\section*{Counterdiabatic driving of a harmonic oscillator and its local equivalent}

A harmonic oscillator whose frequency is changed in a finite time can be made to end with the level populations it had at the start. We derive two Hamiltonians that achieve this. The first adds a term proportional to $xp+px$ to the oscillator. The second consists of the kinetic energy and a harmonic potential with a modified frequency. At each paragraph marked \textbf{Predict}, work out your answer before reading on.

\subsection*{1. Premises and conventions}

A particle of constant mass $m$ moves along one coordinate $x$, with momentum $p=-i\hbar\,\partial_x$, so that $[x,p]=i\hbar$. It is not coupled to an environment, and its state obeys the Schr\"odinger equation. Wave functions are taken to be smooth and to decay fast enough at large $|x|$ that integrations by parts leave no boundary terms. A dot denotes a time derivative.

The reference Hamiltonian is
\begin{equation}
H_0(t)=\frac{p^2}{2m}+\frac12 m\,\omega(t)^2x^2 .
\label{eq:H0}
\end{equation}
The prescribed ramp $\omega(t)$ is positive and twice continuously differentiable for $0\le t\le t_f$, with $\omega(0)=\omega_0$ and $\omega(t_f)=\omega_f$. Before the ramp the particle sits in a static oscillator of frequency $\omega_0$, and after it in one of frequency $\omega_f$. We call a Hamiltonian \emph{local} if it has the form $p^2/2m+V(x,t)$.

At each instant $H_0$ has a complete orthonormal set of eigenstates $|n\rangle$, $n=0,1,2,\dots$, with the nondegenerate energies $E_n=(n+\tfrac12)\hbar\omega$. We choose their wave functions real:
\begin{equation}
u_n(x;\omega)=\left(\frac{m\omega}{\pi\hbar}\right)^{1/4}
\frac{\mathcal H_n(\xi)\,e^{-\xi^2/2}}{\sqrt{2^n\,n!}},
\qquad \xi=\sqrt{\frac{m\omega}{\hbar}}\;x ,
\label{eq:un}
\end{equation}
where $\mathcal H_n$ is the Hermite polynomial with leading coefficient $2^n$. The ladder operators at the instantaneous frequency are defined by
\begin{equation}
x=\sqrt{\frac{\hbar}{2m\omega}}\,(a+a^\dagger),\qquad
p=i\sqrt{\frac{\hbar m\omega}{2}}\,(a^\dagger-a),
\label{eq:ladder}
\end{equation}
and act as $a|n\rangle=\sqrt n\,|n-1\rangle$ and $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$. When $xp$ and $px$ are multiplied out and added, the products $aa^\dagger$ and $a^\dagger a$ cancel, leaving
\begin{equation}
xp+px=i\hbar\,(a^{\dagger2}-a^2).
\label{eq:xppx}
\end{equation}
The operators $a^2$ and $a^{\dagger2}$ have no diagonal elements, and $\langle n|aa^\dagger+a^\dagger a|n\rangle=2n+1$. The moments in the state $|n\rangle$ are therefore
\begin{equation}
\langle x^2\rangle_n=\left(n+\tfrac12\right)\frac{\hbar}{m\omega},\qquad
\langle p^2\rangle_n=\left(n+\tfrac12\right)\hbar m\omega,\qquad
\langle xp+px\rangle_n=0 .
\label{eq:moments}
\end{equation}

\subsection*{2. The term that cancels the transitions}

We look for a Hermitian operator $H_1(t)$ such that, under $H=H_0+H_1$, the population of every instantaneous level $|n\rangle$ stays constant for any initial state. Expand the state in the moving basis,
\begin{equation}
|\psi(t)\rangle=\sum_n c_n(t)\,|n(t)\rangle .
\end{equation}

\paragraph{Predict.} In this basis $H_0$ is diagonal. With $H_1=0$, which term in the Schr\"odinger equation can move amplitude from one level to another?

\medskip
The time derivative acts on the basis vectors as well as on the coefficients. Write $|\dot n\rangle=\partial_t|n(t)\rangle$, insert the expansion in $i\hbar\,\partial_t|\psi\rangle=H|\psi\rangle$ and project on $\langle k|$:
\begin{equation}
i\hbar\,\dot c_k=E_kc_k+\sum_n\Big[\langle k|H_1|n\rangle-i\hbar\,\langle k|\dot n\rangle\Big]c_n .
\label{eq:coeff}
\end{equation}
With $H_1=0$ the levels are coupled by the elements $\langle k|\dot n\rangle$ with $k\ne n$, which describe the motion of the basis. These couplings disappear if we choose
\begin{equation}
\langle k|H_1|n\rangle=i\hbar\,\langle k|\dot n\rangle\qquad(k\ne n).
\label{eq:offdiag}
\end{equation}
Diagonal elements of $H_1$ would change the phases of the $c_k$ and leave their moduli unchanged, and we set them to zero by convention. By completeness, the operator with these matrix elements is
\begin{equation}
H_1=i\hbar\sum_n\Big(|\dot n\rangle\langle n|-\langle n|\dot n\rangle\,|n\rangle\langle n|\Big).
\label{eq:H1general}
\end{equation}
This is the \emph{counterdiabatic term}. To see that it is Hermitian, differentiate $\langle k|n\rangle=\delta_{kn}$, which gives $\langle k|\dot n\rangle=-\langle n|\dot k\rangle^*$. The matrix $\langle k|\dot n\rangle$ is thus anti-Hermitian, and multiplication by $i\hbar$ makes it Hermitian.

With this choice Eq.~\eqref{eq:coeff} separates into one equation for each level, $i\hbar\,\dot c_k=(E_k-i\hbar\langle k|\dot k\rangle)c_k$, whose solution is
\begin{equation}
c_k(t)=c_k(0)\exp\left[-\frac{i}{\hbar}\int_0^tE_k\,dt'+i\beta_k(t)\right],
\qquad
\beta_k(t)=i\int_0^t\langle k|\dot k\rangle\,dt' .
\label{eq:ck}
\end{equation}
The geometric (Berry) phase $\beta_k$ is real, because a diagonal element of an anti-Hermitian matrix is imaginary or zero. Hence $|c_k|^2$ is constant. No step has required the ramp to be slow.

\subsection*{3. The counterdiabatic term of the oscillator}

\paragraph{Predict.} What is $\langle n|\dot n\rangle$ for the functions in Eq.~\eqref{eq:un}? What happens to the shape of $u_n$ when $\omega$ changes, and which operator produces such a change?

\medskip
Since $u_n$ is real and normalised at all times,
\begin{equation}
\langle n|\dot n\rangle=\int u_n\,\partial_tu_n\,dx=\frac12\frac{d}{dt}\int u_n^2\,dx=0 .
\end{equation}
So $\beta_n=0$ in our phase convention, and Eq.~\eqref{eq:H1general} reduces to $H_1|n\rangle=i\hbar|\dot n\rangle$.

A change of $\omega$ stretches or compresses $u_n$ along $x$. Indeed Eq.~\eqref{eq:un} has the form $u_n=\omega^{1/4}f_n(\omega^{1/2}x)$, where the function $f_n$ contains no further dependence on $\omega$. Differentiating the prefactor with respect to $\omega$ gives $u_n/4\omega$. Differentiating the argument gives $\omega^{1/4}f_n'\,x/(2\omega^{1/2})$, which equals $(x/2\omega)\,\partial_xu_n$. By the chain rule,
\begin{equation}
\partial_tu_n=\dot\omega\,\partial_\omega u_n
=\frac{\dot\omega}{4\omega}\,\big(1+2x\,\partial_x\big)u_n .
\label{eq:scaling}
\end{equation}

\paragraph{Predict.} Express $1+2x\,\partial_x$ through $x$ and $p$. Does the sum over $n$ in Eq.~\eqref{eq:H1general} still have to be carried out?

\medskip
For any function $f$,
\begin{equation}
(xp+px)f=-i\hbar\big[x\,\partial_xf+\partial_x(xf)\big]=-i\hbar\,(1+2x\,\partial_x)f .
\end{equation}
Multiplying Eq.~\eqref{eq:scaling} by $i\hbar$ therefore gives $i\hbar\,\partial_tu_n=-(\dot\omega/4\omega)(xp+px)u_n$. The operator on the right is the same for every $n$. It can be taken out of the sum, and what remains is $\sum_n|n\rangle\langle n|=1$. This is the first result:
\begin{equation}
\boxed{\;H_1=-\frac{\dot\omega}{4\omega}\,(xp+px)\;}
\label{eq:H1}
\end{equation}

By Eq.~\eqref{eq:xppx} it can also be written $H_1=i\hbar(\dot\omega/4\omega)(a^2-a^{\dagger2})$. Comparison with Eq.~\eqref{eq:offdiag} shows that the couplings it cancels connect levels two apart:
\begin{equation}
\langle n+2|\dot n\rangle=-\frac{\dot\omega}{4\omega}\sqrt{(n+1)(n+2)} .
\end{equation}
According to Eq.~\eqref{eq:ck}, a complete set of solutions of the Schr\"odinger equation with $H_0+H_1$ is
\begin{equation}
\psi_n(x,t)=e^{-i(n+1/2)\theta(t)}\,u_n\big(x;\omega(t)\big),
\qquad \theta(t)=\int_0^t\omega(t')\,dt' .
\label{eq:psin}
\end{equation}

\subsection*{4. Removing the term in $xp+px$}

Introduce the rate
\begin{equation}
\gamma(t)=\frac{\dot\omega}{2\omega},
\qquad\text{so that}\qquad
H_1=-\frac{\gamma}{2}\,(xp+px).
\label{eq:gamma}
\end{equation}
A potential $V(x,t)$ commutes with $x$, whereas $[x,H_1]=-i\hbar\gamma x$. So $H_0+H_1$ is not local whenever $\dot\omega\ne0$. To find a local Hamiltonian we change the wave function by a unitary transformation.

\paragraph{Predict.} The Hamiltonian $H_0+H_1$ contains terms quadratic and linear in $p$. Complete the square, keeping the order of $x$ and $p$. Which transformation would turn the square into $p^2$?

\medskip
Because $(p-m\gamma x)^2=p^2-m\gamma(xp+px)+m^2\gamma^2x^2$, we have
\begin{equation}
H=H_0+H_1=\frac{(p-m\gamma x)^2}{2m}+\frac12m\,(\omega^2-\gamma^2)\,x^2 .
\label{eq:square}
\end{equation}
We need a transformation that shifts $p$ by $m\gamma x$ and leaves $x$ alone. For a real function $\phi(x,t)$, the product rule gives $e^{-i\phi}\,p\,e^{i\phi}=p+\hbar\,\partial_x\phi$, and $e^{i\phi}$ commutes with $x$. The required shift follows from $\hbar\,\partial_x\phi=m\gamma x$. Choosing $\phi=0$ at $x=0$, we obtain
\begin{equation}
U(t)=\exp\left(\frac{im\gamma x^2}{2\hbar}\right)
=\exp\left(\frac{im\dot\omega\,x^2}{4\hbar\omega}\right),
\label{eq:U}
\end{equation}
with
\begin{equation}
U^\dagger xU=x,\qquad U^\dagger pU=p+m\gamma x .
\label{eq:shift}
\end{equation}
Thus $U^\dagger(p-m\gamma x)U=p$, and Eq.~\eqref{eq:square} becomes
\begin{equation}
U^\dagger HU=\frac{p^2}{2m}+\frac12m\,(\omega^2-\gamma^2)\,x^2 .
\label{eq:UHU}
\end{equation}
We fix the direction of the transformation by defining the new wave function $\chi$ through
\begin{equation}
\psi=U\chi,\qquad \chi=U^\dagger\psi .
\end{equation}

\paragraph{Predict.} Is $U^\dagger HU$ the Hamiltonian that governs $\chi$? If something is missing, find its sign.

\medskip
The operator $U$ depends on time, and its derivative contributes. Inserting $\psi=U\chi$ in the Schr\"odinger equation gives $i\hbar\,\dot U\chi+i\hbar\,U\partial_t\chi=HU\chi$. Multiply from the left by $U^\dagger$ and rearrange:
\begin{equation}
i\hbar\,\partial_t\chi=H_{\rm loc}\,\chi,\qquad
H_{\rm loc}=U^\dagger HU-i\hbar\,U^\dagger\dot U .
\label{eq:transform}
\end{equation}
The exponent of $U$ is a function of $x$ and $t$ that contains no $p$, so it commutes with its own time derivative, and
\begin{equation}
-i\hbar\,U^\dagger\dot U=-i\hbar\,\frac{im\dot\gamma x^2}{2\hbar}=+\frac12m\dot\gamma\,x^2 .
\end{equation}
Adding this to Eq.~\eqref{eq:UHU} yields a local Hamiltonian,
\begin{equation}
H_{\rm loc}=\frac{p^2}{2m}+\frac12m\,\Omega(t)^2x^2,
\qquad \Omega^2=\omega^2-\gamma^2+\dot\gamma .
\label{eq:Hloc}
\end{equation}
From the definition of $\gamma$,
\begin{equation}
\gamma^2=\frac{\dot\omega^2}{4\omega^2},\qquad
\dot\gamma=\frac{\ddot\omega}{2\omega}-\frac{\dot\omega^2}{2\omega^2},
\end{equation}
and substitution gives the second result:
\begin{equation}
\boxed{\;\Omega^2=\omega^2-\frac{3\dot\omega^2}{4\omega^2}+\frac{\ddot\omega}{2\omega}\;}
\label{eq:Omega}
\end{equation}
Of the coefficient $3/4$, a part $1/4$ comes from completing the square and a part $1/2$ from the time dependence of $U$. Neither $m$, $\hbar$ nor $n$ appears, so one function $\Omega^2(t)$ serves for every mass and every level. The quantity $\Omega^2$ is real, and the derivation holds for either sign of it; a negative value means an inverted parabola.

\subsection*{5. What the local Hamiltonian does to the state}

Applying $U^\dagger$ to Eq.~\eqref{eq:psin} gives a complete set of solutions for $H_{\rm loc}$:
\begin{equation}
\chi_n(x,t)=e^{-i(n+1/2)\theta}\,
\exp\left(-\frac{im\gamma x^2}{2\hbar}\right)u_n(x;\omega).
\label{eq:chin}
\end{equation}
From now on let the particle be driven by $H_{\rm loc}$, so that $\chi$ is its physical wave function.

\paragraph{Predict.} Compare $\chi_n$ with $u_n$ during the ramp. Do they have the same position distribution? Do they have the same mean value of $H_0$?

\medskip
The two differ by a phase factor, so $|\chi_n|^2=u_n^2$ and the position distributions agree. The phase depends on $x$, however, and carries the probability current
\begin{equation}
j=\frac{\hbar}{m}\,\mathrm{Im}\,(\chi_n^*\,\partial_x\chi_n)=-\gamma x\,u_n^2 .
\end{equation}
When the frequency falls, $\gamma$ is negative and this current points outward, spreading the distribution.

The flow has kinetic energy. Reversing the shift in Eq.~\eqref{eq:shift} gives $UpU^\dagger=p-m\gamma x$, and since the cross term vanishes by Eq.~\eqref{eq:moments},
\begin{equation}
\langle\chi_n|p^2|\chi_n\rangle=\big\langle(p-m\gamma x)^2\big\rangle_n
=\langle p^2\rangle_n+m^2\gamma^2\langle x^2\rangle_n .
\end{equation}
The potential energy in $H_0$ is unchanged, so
\begin{equation}
\langle\chi_n|H_0|\chi_n\rangle=\left(n+\tfrac12\right)\hbar\omega\left(1+\frac{\gamma^2}{2\omega^2}\right).
\label{eq:energy}
\end{equation}
Define the mean occupation of the reference oscillator by $N=\langle H_0\rangle/\hbar\omega-\tfrac12$. Equation~\eqref{eq:energy} is linear in $n$, so for a statistical mixture of the $\chi_n$ whose index has the mean $\bar n$,
\begin{equation}
N(t)=\bar n+\left(\bar n+\tfrac12\right)\frac{\gamma^2}{2\omega^2}.
\label{eq:N}
\end{equation}

\paragraph{Predict.} Which conditions on the ramp make the local Hamiltonian carry each initial level into the corresponding final level? Which further conditions make the potential continuous in time at both ends?

\medskip
At the start, $\chi_n$ coincides with the eigenfunction $u_n(x;\omega_0)$ if $\gamma(0)=0$. At the end, Eq.~\eqref{eq:N} shows an excess occupation unless $\gamma(t_f)=0$. We therefore require
\begin{equation}
\dot\omega(0)=\dot\omega(t_f)=0 .
\label{eq:bc1}
\end{equation}
Then $U=1$ at both ends, and $H_{\rm loc}$ and $H_0+H_1$ produce the same final state from any initial state:
\begin{equation}
\sum_nc_n\,u_n(x;\omega_0)\;\longrightarrow\;
\sum_nc_n\,e^{-i(n+1/2)\theta(t_f)}\,u_n(x;\omega_f).
\label{eq:map}
\end{equation}
Every population is restored at $t_f$. For an initial statistical mixture of levels, Eq.~\eqref{eq:N} shows that under $H_{\rm loc}$ the occupation $N$ exceeds $\bar n$ at each intermediate time with $\dot\omega\ne0$.

Given Eq.~\eqref{eq:bc1}, the end values of Eq.~\eqref{eq:Omega} are $\Omega^2=\omega^2+\ddot\omega/2\omega$. They join the static potentials continuously if in addition
\begin{equation}
\ddot\omega(0)=\ddot\omega(t_f)=0 .
\label{eq:bc2}
\end{equation}

For comparison, let the frequency jump from $\omega_0$ to $\omega_f$ with no correction. Integrating the Schr\"odinger equation across a finite jump of the potential shows that the wave function is continuous in time. The moments in Eq.~\eqref{eq:moments} keep their values at $\omega_0$, and level $n$ acquires the mean energy $\tfrac12(n+\tfrac12)\hbar(\omega_0+\omega_f^2/\omega_0)$. Dividing by $\hbar\omega_f$ and averaging over the mixture gives
\begin{equation}
N_{\rm jump}=\frac12\left(\bar n+\tfrac12\right)\left(\frac{\omega_0}{\omega_f}+\frac{\omega_f}{\omega_0}\right)-\frac12 .
\label{eq:jump}
\end{equation}

\subsection*{6. Designing a ramp that does not invert the potential}

By Eq.~\eqref{eq:moments} the width of each level is proportional to $\omega^{-1/2}$. Define the width relative to its initial value, and its final value $B$, by
\begin{equation}
b(t)=\sqrt{\frac{\omega_0}{\omega(t)}},\qquad B=\sqrt{\frac{\omega_0}{\omega_f}} .
\end{equation}

\paragraph{Predict.} Rewrite $\Omega^2$ in terms of $b$. Does the first derivative $\dot b$ survive?

\medskip
Logarithmic differentiation gives $\gamma=-\dot b/b$, so $\dot\gamma=-\ddot b/b+\dot b^2/b^2$. The terms in $\dot b^2$ cancel in $\dot\gamma-\gamma^2$, and Eq.~\eqref{eq:Hloc} becomes
\begin{equation}
\Omega^2=\frac{\omega_0^2}{b^4}-\frac{\ddot b}{b}.
\label{eq:ermakov}
\end{equation}
The potential is thus weaker than that of $H_0$ while $\ddot b>0$ and stiffer while $\ddot b<0$. The condition that it does not invert, $\Omega^2\ge0$, is equivalent to
\begin{equation}
b^3\,\ddot b\le\omega_0^2 .
\label{eq:positive}
\end{equation}

\paragraph{Predict.} Take an expansion, $B>1$, with $\dot b\ge0$ throughout and $\dot b(0)=0$. Can $t_f$ be made arbitrarily short while Eq.~\eqref{eq:positive} holds?

\medskip
It cannot. Multiply $\ddot b\le\omega_0^2/b^3$ by $2\dot b\ge0$ and integrate from $t=0$, where $b=1$, to obtain $\dot b^2\le\omega_0^2(1-1/b^2)$. Wherever $b>1$, this says that the time derivative of $\sqrt{b^2-1}$, which is $b\dot b/\sqrt{b^2-1}$, is at most $\omega_0$. A second integration gives
\begin{equation}
t_f\ge t_{\rm bound}=\frac{\sqrt{B^2-1}}{\omega_0}.
\label{eq:bound}
\end{equation}

To construct a definite expansion, set $s=t/t_f$ and $b=1+(B-1)\,q(s)$, with $q(0)=0$ and $q(1)=1$; primes on $q$ denote derivatives with respect to $s$. From $\omega=\omega_0/b^2$ we have $\dot\omega=-2\omega_0\dot b/b^3$ and $\ddot\omega=6\omega_0\dot b^2/b^4-2\omega_0\ddot b/b^3$. Conditions \eqref{eq:bc1} and \eqref{eq:bc2} therefore require $q'$ and $q''$ to vanish at both ends. The nonzero polynomial $q'$ of lowest degree with double zeros at $s=0$ and $s=1$ is proportional to $s^2(1-s)^2$, whose integral over the interval is $1/30$. Hence
\begin{equation}
q=10s^3-15s^4+6s^5,\qquad q'=30s^2(1-s)^2,\qquad q''=60s(1-s)(1-2s).
\end{equation}
For this ramp Eqs.~\eqref{eq:ermakov} and \eqref{eq:N} read
\begin{equation}
\frac{\Omega^2}{\omega_0^2}=\frac1{b^4}-\frac{(B-1)\,q''}{(\omega_0t_f)^2\,b},
\qquad
N=\bar n+\frac12\left(\bar n+\tfrac12\right)\left[\frac{(B-1)\,b\,q'}{\omega_0t_f}\right]^2 .
\label{eq:ramp}
\end{equation}
Condition \eqref{eq:positive} holds throughout the ramp when
\begin{equation}
t_f\ge t_{\min}=\frac{\sqrt G}{\omega_0},\qquad
G=\max_{0\le s\le1}\big[(B-1)\,b^3q''\big].
\label{eq:tmin}
\end{equation}
Since $q''$ is positive in the first half of the ramp and negative in the second, the maximum lies in the first half.

\subsection*{7. Numerical illustration: a levitated silica nanosphere}

Model one centre-of-mass coordinate of an optically levitated SiO$_2$ nanosphere as the oscillator of Section 1, with no damping and no heating. Assume that the laser creates a harmonic potential whose spring constant is proportional to the laser power $P(t)\ge0$. With $P_0$ the initial power, the local Hamiltonian is then realised by
\begin{equation}
\frac{P(t)}{P_0}=\frac{\Omega(t)^2}{\omega_0^2},
\end{equation}
which requires $\Omega^2\ge0$.

We assume a mass $m=3 \times 10^{-18}$ kg, an initial frequency $\omega_0/2\pi=100$ kHz, a final frequency $\omega_f/2\pi=25$ kHz, and an initial mixture of levels with mean occupation $\bar n=0.5$. All the results below belong to this model.

The expansion factor is $B=2$. By Eq.~\eqref{eq:moments} the root-mean-square displacement $[(\bar n+\tfrac12)\hbar/m\omega]^{1/2}$ grows from $7.48$ pm to $15.0$ pm. Equation~\eqref{eq:bound} excludes monotonic expansions without inversion that are shorter than $t_{\rm bound}=2.76\ \mu$s. For the polynomial ramp, numerical maximisation in Eq.~\eqref{eq:tmin} gives $G=7.94$ at $s=0.310$, and so $t_{\min}=4.49\ \mu$s.

We choose $t_f=5\ \mu$s, which exceeds $t_{\min}$. Then $\omega_0t_f=3.14$, and the ramp lasts a fraction $0.125$ of one period of the final oscillator.

\paragraph{Predict.} The reference frequency $\omega$ falls monotonically. Does the laser power do the same?

\medskip
Evaluating Eq.~\eqref{eq:ramp} gives the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t/t_f$ & $\omega/2\pi$ (kHz) & $\Omega/2\pi$ (kHz) & $P/P_0$ & $N$\\
\hline
$0$ & $100.0$ & $100.0$ & $1.0000$ & $0.500$\\
$1/5$ & $89.3$ & $49.7$ & $0.2467$ & $0.533$\\
$2/5$ & $57.6$ & $33.2$ & $0.1105$ & $0.763$\\
$3/5$ & $35.3$ & $54.6$ & $0.2982$ & $0.928$\\
$4/5$ & $26.5$ & $60.9$ & $0.3708$ & $0.613$\\
$1$ & $25.0$ & $25.0$ & $0.0625$ & $0.500$\\
\hline
\end{tabular}
\end{center}

The power is not monotonic: it falls, rises again and then falls to its final value. In the first half $\Omega<\omega$, and the weakened trap lets the position distribution accelerate outward. In the second half $\Omega>\omega$, and the stiffer trap brings that flow to rest at the final width.

The dip in the first half deepens as the ramp is shortened, as the figure shows by comparing $\Omega^2/\omega_0^2$ for three durations of the polynomial ramp, all with $B=2$, with the reference $\omega^2/\omega_0^2$. The curve stays positive for the chosen $t_f=5\ \mu$s, touches zero at $s=0.310$ for $t_{\min}=4.49\ \mu$s, and becomes negative for $t_{\rm bound}=2.76\ \mu$s, where this ramp would need an inverted potential that the laser cannot supply. All three cross the reference at $s=1/2$, where $q''=0$.

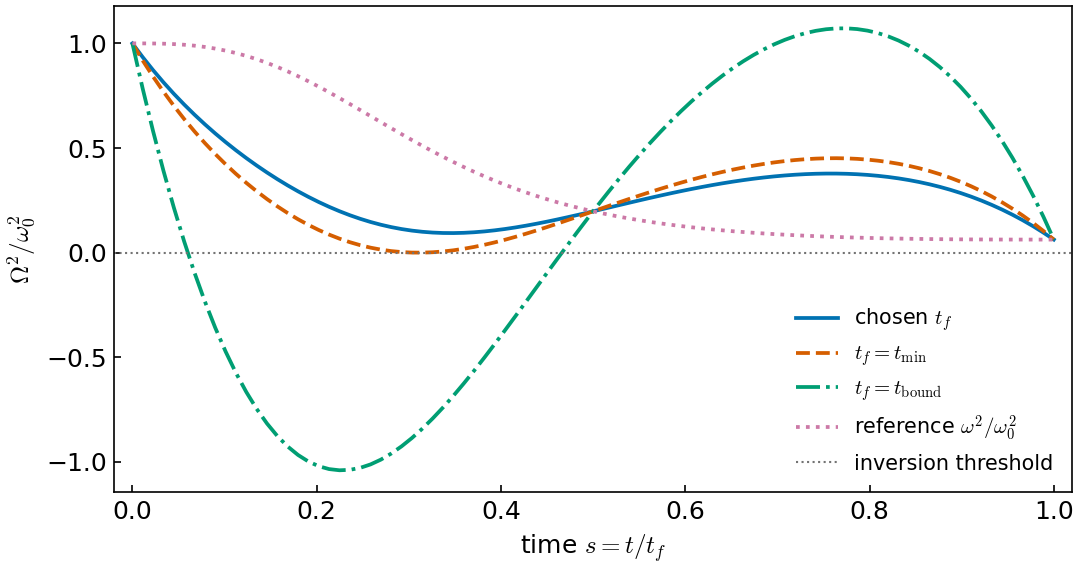

An uncorrected jump between the same two frequencies would leave a mean occupation $N_{\rm jump}=1.625$ by Eq.~\eqref{eq:jump}. The power schedule obtained from Eq.~\eqref{eq:Omega} ends after $5\ \mu$s with $N=0.500$, and with the initial population in every level.